# Equivalent energy and dose of a molecular ion

A molecular ion of mass $M$ and kinetic energy $E$ carries $n$ dopant atoms of mass $m$. To leading order in the ratio of internal to translational velocity, it implants like $n$ separate dopant atoms, each of energy

$$\varepsilon=\frac{m}{M}\,E .$$

The dopant dose is $n$ times the ion dose, and an ion of charge $q$ brings the charge $q/n$ per dopant atom. The derivation below also gives the leading corrections due to internal motion, the change in counting statistics and the change in beam space charge.

## Premises and conventions

The ion charge is $q=ze$ with $z$ a positive integer. A dose is a number of particles per unit area of target surface. The ion dose is $\Phi_{\rm ion}$ and the dopant dose is $\Phi$; both count incident particles, whether or not they stay in the target. The premises are as follows.

1. **Acceleration.** The motion is non-relativistic. The ion starts from rest, falls through a total potential difference $U$, and reaches the surface intact at normal incidence. Hence $E=qU$.
2. **Mass.** The mass $M$ is the sum of the masses of the constituent atoms.
3. **Internal motion.** Vibration and rotation are classical and thermal at a temperature $T$. Acceleration leaves them unchanged.
4. **Independent atoms.** From the surface onward, each atom moves as a single atom of the same species and velocity would. Forces between atoms of one molecule do no work on them, and no atom alters the target that its partners meet. The initial charge state does not affect the stopping position, and the response per atom does not depend on the dose already implanted.
5. **Dosimetry.** The collected charge is the charge of the incident ions, without loss or secondary-electron current. The beam is spread uniformly over an area $A$.

Premise 4 makes the response additive. It is a premise about the target, whereas the energy division follows from mechanics.

## Division of the kinetic energy

Let the centre of mass move with velocity $\mathbf V$ along the inward surface normal, the $z$ axis. Atom $i$ has mass $m_i$ and velocity

$$\mathbf v_i=\mathbf V+\mathbf u_i ,\qquad \sum_i m_i\mathbf u_i=0 .$$

The second relation defines the centre-of-mass frame. The kinetic energy of atom $i$ is

$$E_i=\frac{m_iV^2}{2}+m_i\mathbf V\cdot\mathbf u_i+\frac{m_iu_i^2}{2} .$$

Summing over all atoms removes the middle term, because it contains $\mathbf V\cdot\sum_i m_i\mathbf u_i$. Therefore

$$\sum_iE_i=\frac{MV^2}{2}+\sum_i\frac{m_iu_i^2}{2} .$$

The first term is the translational energy supplied by the accelerating field,

$$E=\frac{MV^2}{2},\qquad V^2=\frac{2E}{M}.$$

If the internal velocities are set to zero, every atom has the common speed $V$. The energy of one dopant atom is then

$$\varepsilon=\frac{mV^2}{2}=\frac{m}{M}E .$$

The energy is thus divided in proportion to mass. Division by the number of atoms gives the same answer when all atoms have the same mass, since then $M=nm$ and $\varepsilon=E/n$.

For a required dopant energy, the molecular energy and accelerating potential difference follow by inversion:

$$E=\frac{M}{m}\varepsilon,\qquad U=\frac{M\varepsilon}{mq}.$$

## Leading effect of internal motion

### Velocity distribution

In a classical thermal ensemble, the atomic momenta are Gaussian and independent of the positions, whatever potential binds the molecule. Let $\mathbf w_i$ be atomic velocities drawn from this ensemble before the centre-of-mass motion is removed. One Cartesian component has variance $k_BT/m_i$, and different atoms are uncorrelated. The internal velocity is

$$\mathbf u_i=\mathbf w_i-\mathbf W,\qquad \mathbf W=\frac1M\sum_jm_j\mathbf w_j .$$

For one component, the variance of $W$ is

$$\frac1{M^2}\sum_jm_j^2\frac{k_BT}{m_j}=\frac{k_BT}{M}.$$

The covariance of $w_i$ and $W$ is $(m_i/M)(k_BT/m_i)=k_BT/M$. For a dopant atom, the variance of one component of $\mathbf u$ is consequently

$$\sigma^2=\frac{k_BT}{m}-2\frac{k_BT}{M}+\frac{k_BT}{M}
=k_BT\left(\frac1m-\frac1M\right).$$

It is convenient to define the energy

$$\theta=m\sigma^2=k_BT\left(1-\frac mM\right).$$

For a single atom $M=m$ and $\theta=0$, as it must be without internal motion.

### Energy and direction

The energy deviation of a dopant atom from $\varepsilon$ is

$$\delta=mVu_z+\frac{mu^2}{2} .$$

The three components of $\mathbf u$ are independent Gaussian variables with zero mean and variance $\sigma^2$. Thus $\langle u^2\rangle=3\sigma^2$, and

$$\langle\delta\rangle=\tfrac32\theta .$$

For the variance, the contribution of the first term is $m^2V^2\sigma^2=2\varepsilon\theta$. The variance of $u^2$ is $6\sigma^4$, so the second term contributes $\frac{m^2}{4}(6\sigma^4)=\tfrac32\theta^2$. Their covariance vanishes because $u_zu^2$ is odd in $\mathbf u$. Hence

$$\Delta E_{\rm rms}=\sqrt{2\varepsilon\theta+\tfrac32\theta^2}.$$

The transverse velocity has mean square $2\sigma^2$. To leading order in $\sigma/V$, the angle to the normal is the transverse speed divided by $V$, which gives

$$\alpha_{\rm rms}=\frac{\sigma\sqrt2}{V}=\sqrt{\frac{\theta}{\varepsilon}} .$$

The relative energy spread and the angle are of first order in $\sigma/V$. The relative shift of the mean energy is of second order.

### Mean response of the target

Let $F(\mathbf v)$ be the mean response to one dopant atom of velocity $\mathbf v$. Suppose that $F$ is smooth near $\mathbf V$ and grows no faster than a power of the speed. Taylor expansion gives

$$F(\mathbf V+\mathbf u)=F(\mathbf V)+\mathbf u\cdot\nabla F+\tfrac12\sum_{a,b}u_au_b\frac{\partial^{2}F}{\partial v_a\partial v_b}+\cdots .$$

On averaging, the linear term vanishes and $\langle u_au_b\rangle=\sigma^2\delta_{ab}$. The cubic term vanishes by symmetry. Therefore

$$\langle F\rangle=F(\mathbf V)+\tfrac12\sigma^2\nabla_v^{2}F(\mathbf V)+O(\sigma^4).$$

The response at the common velocity is thus correct through first order in $\sigma/V$. This is the sense in which the molecular ion is equivalent to separate atoms of energy $\varepsilon$.

A power law makes the correction explicit. Take a model target that is amorphous and isotropic, with no effect of the entrance surface on the path. By isotropy, the mean displacement of an atom is parallel to its initial velocity. If its length is proportional to the initial energy to the power $p>0$, the mean depth is

$$D(\mathbf v)=C\,|\mathbf v|^{s}v_z,\qquad s=2p-1,$$

with a constant $C$. The product rule for the Laplacian yields

$$\begin{aligned}
\nabla_v^2\left(|\mathbf v|^sv_z\right)
&=v_z\nabla_v^2|\mathbf v|^s+2\frac{\partial|\mathbf v|^s}{\partial v_z}\\
&=\left[s(s+1)+2s\right]|\mathbf v|^{s-2}v_z\\
&=s(s+3)|\mathbf v|^{s-2}v_z .
\end{aligned}$$

With $\sigma^2/V^2=\theta/(2\varepsilon)$, the leading relative change in mean depth is

$$\frac{\Delta D}{D}=\frac{\sigma^2}{2V^2}(2p-1)(2p+2)
=\frac\theta\varepsilon\left(p-\tfrac12\right)(p+1).$$

For $p=1/2$ the change is zero: the depth is then proportional to $v_z$, whose mean is $V$.

## Dopant dose and depth profile

Each incident molecular ion brings $n$ dopant atoms. Counting particles gives

$$\Phi=n\Phi_{\rm ion}.$$

Let $f(x;\mathbf v)\,dx$ be the probability that one incident dopant atom comes to rest between depths $x$ and $x+dx$. The integral of $f$ may be less than one because an atom may be reflected. By premise 4, the dopant concentration is the sum of the contributions of the separate atoms:

$$N(x)=\Phi_{\rm ion}\sum_{i=1}^n\langle f(x;\mathbf V+\mathbf u_i)\rangle .$$

Where $f$ satisfies the smoothness condition above, omission of the second-order correction gives

$$N(x)=n\Phi_{\rm ion}f(x;\mathbf V)=\Phi f(x;\mathbf V).$$

A beam of single dopant atoms with energy $\varepsilon$ and dose $\Phi$ has the same right-hand side. The two depth profiles therefore agree to this order, including the reflected fraction. The target material enters through the common function $f$, so the matching of energy and dose requires no value for its stopping power.

The incident energy per unit area is

$$\Phi_{\rm ion}E=\frac{\Phi}{n}\frac Mm\varepsilon
=\frac{M}{nm}\Phi\varepsilon .$$

If the molecule contains dopant atoms alone, $M=nm$ and the two beams bring the same energy per unit area. If it contains other atoms as well, $M>nm$ and the molecular beam brings more. The excess is the kinetic energy of the companion atoms.

## Charge, time and counting statistics

If a charge $Q$ is collected over the area $A$, then $Q/q$ ions have arrived. Thus

$$\Phi_{\rm ion}=\frac{Q}{qA},\qquad
\Phi=\frac{nQ}{qA}.$$

The charge per incident dopant atom is

$$\frac{Q}{\Phi A}=\frac qn .$$

For a constant electrical beam current $I$, $Q=It$. The implantation time is

$$t=\frac{q\Phi A}{nI}.$$

A charge integrator must therefore stop at $q\Phi/n$ per unit area. If it stops at $q\Phi$, the dopant dose is $n$ times the intended value.

The equality of mean doses does not extend to their fluctuations. Consider a surface region of area $a$, so large that molecules cut by its boundary can be neglected, and let ions arrive independently. The number $k$ of incident ions has a Poisson distribution with mean and variance $\Phi a/n$. The number of dopant atoms is $nk$, so its mean and variance are

$$\mathcal N=\Phi a,\qquad
\operatorname{Var}(nk)=n^2\frac{\Phi a}{n}=n\mathcal N .$$

The relative standard deviation is $\sqrt{n/\mathcal N}$. For single atoms it is $1/\sqrt{\mathcal N}$. Arrival in groups of $n$ increases the relative fluctuation by $\sqrt n$.

## Space charge at equal dopant delivery

The lower charge per dopant and the larger inertia both reduce the spreading of the beam. Consider a long, round beam of uniform charge density and edge radius $r$, drifting without external fields or neutralising electrons. All ions have the axial speed $V$, and the radius changes slowly along the axis. The charge per unit length is $I/V$. Gauss's law gives the radial field at the edge,

$$\mathcal E_r=\frac{I}{2\pi\epsilon_0Vr}.$$

The magnetic self-force is smaller by $V^2/c^2$ and is omitted in the non-relativistic description. Newton's law for an edge ion is $M\ddot r=q\mathcal E_r$. With axial distance $\ell=Vt$, it becomes

$$\frac{d^2r}{d\ell^2}=\frac{K}{r},\qquad
K=\frac{qI}{2\pi\epsilon_0MV^3}.$$

Now compare a molecular beam with a single-atom beam of ion charge $q_1$. The dopant speed and the number of dopant atoms delivered per second are the same. The second condition requires $I/I_1=q/(nq_1)$. Hence

$$\frac{K}{K_1}=\frac{q}{q_1}\frac{I}{I_1}\frac mM
=\left(\frac q{q_1}\right)^2\frac{m}{nM}.$$

For equal ion charges and a molecule made of dopant atoms alone, this ratio is $1/n^2$.

Let the beam start parallel with radius $r_0$. Multiplication of the edge equation by the slope $dr/d\ell$ and integration give

$$\frac{1}{2}\left(\frac{dr}{d\ell}\right)^2=K\ln\frac r{r_0}.$$

The distance in which the radius doubles is therefore

$$L_2=\frac{r_0}{\sqrt{K}}\int_1^2\frac{dy}{\sqrt{2\ln y}} .$$

It is proportional to $K^{-1/2}$. At equal dopant delivery, a singly charged cluster of $n$ dopant atoms thus has a doubling distance $n$ times that of the single-atom beam.

## Illustration: As$_4^+$ replacing As$^+$ in germanium

A germanium target is to receive an arsenic dose of 5 × 10¹⁴ $\mathrm{cm^{-2}}$ over a scanned area of 800 $\mathrm{cm^2}$. The available beam is As$_4^+$ with energy 8 keV and electrical current 0.1 mA. The arsenic mass is 74.92 amu, and $n=$ 4.

Since $M=nm$, the equivalent energy is

$$\varepsilon=\frac{E}{n}.$$

This is 2 keV per arsenic atom, and the common speed is 71.8 km/s. The ion dose is one quarter of the arsenic dose. The comparison beam of As$^+$ has the same arsenic energy and delivers the same number of arsenic atoms per second, so its current is four times as large.

| Quantity | As$_4^+$ | As$^+$ |
|---|---:|---:|
| Ion energy (keV) | 8 | 2 |
| Accelerating potential difference (kV) | 8 | 2 |
| Ion dose ($\mathrm{cm^{-2}}$) | 1.25 × 10¹⁴ | 5 × 10¹⁴ |
| Charge per area ($\mathrm{C/m^2}$) | 0.200 | 0.801 |
| Beam current (mA) | 0.1 | 0.400 |
| Implantation time (s) | 160 | 160 |
| Incident energy per area ($\mathrm{J/cm^2}$) | 0.160 | 0.160 |

For the internal motion, take an assumed temperature of 1000 K. Then $\theta$ is 0.0646 eV. The mean energy per arsenic atom rises by 0.0969 eV, and the rms energy spread is 16.1 eV. The rms angle to the normal is 0.326 degrees. In the isotropic model target with an assumed range exponent $p=$ 0.7, the relative change in mean depth is 1.10 × 10⁻⁵. This last value belongs to the model and is not a measured property of germanium.

In a square surface region of side 50 nm, the mean number of incident arsenic atoms is 12500. Its relative standard deviation is 1.79 % for As$_4^+$ and 0.894 % for As$^+$. The ratio is $\sqrt n$.

Finally, let both beams start parallel with a radius of 2 cm and drift at the energies in the table. The radius doubles after 76.7 cm for As$_4^+$ and after 19.2 cm for As$^+$. The edge slopes at doubling are 0.0466 and 0.186. At the same arsenic energy and delivery rate, the tetramer beam carries one quarter of the current and drifts four times as far before its radius doubles.

The radius ratio $r/r_0$ is varied from 1 to 2 in the plot of the drift distance $\ell$ at which each beam reaches it, with $r_0=$ 2 cm, an arsenic energy of 2 keV, and currents of 0.1 mA for As$_4^+$ and 0.400 mA for As$^+$. Both curves are steepest at the start, where the beams are still nearly parallel, and flatten as the beams spread. At every ratio above 1, the As$_4^+$ beam has drifted four times as far as the As$^+$ beam.

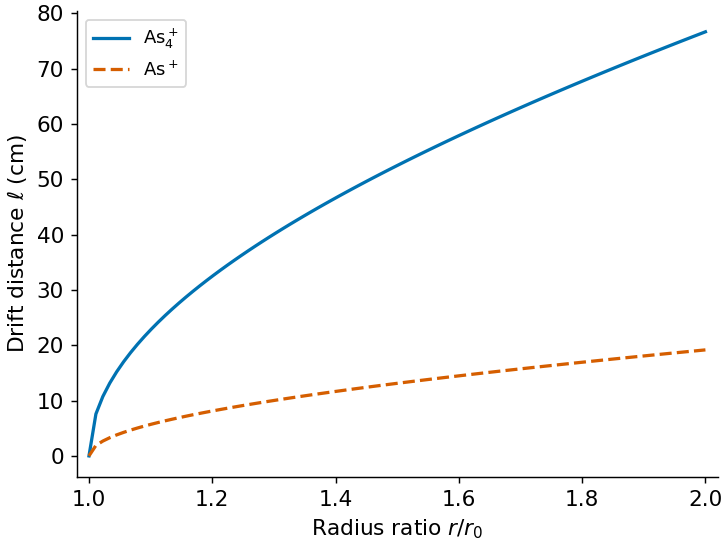

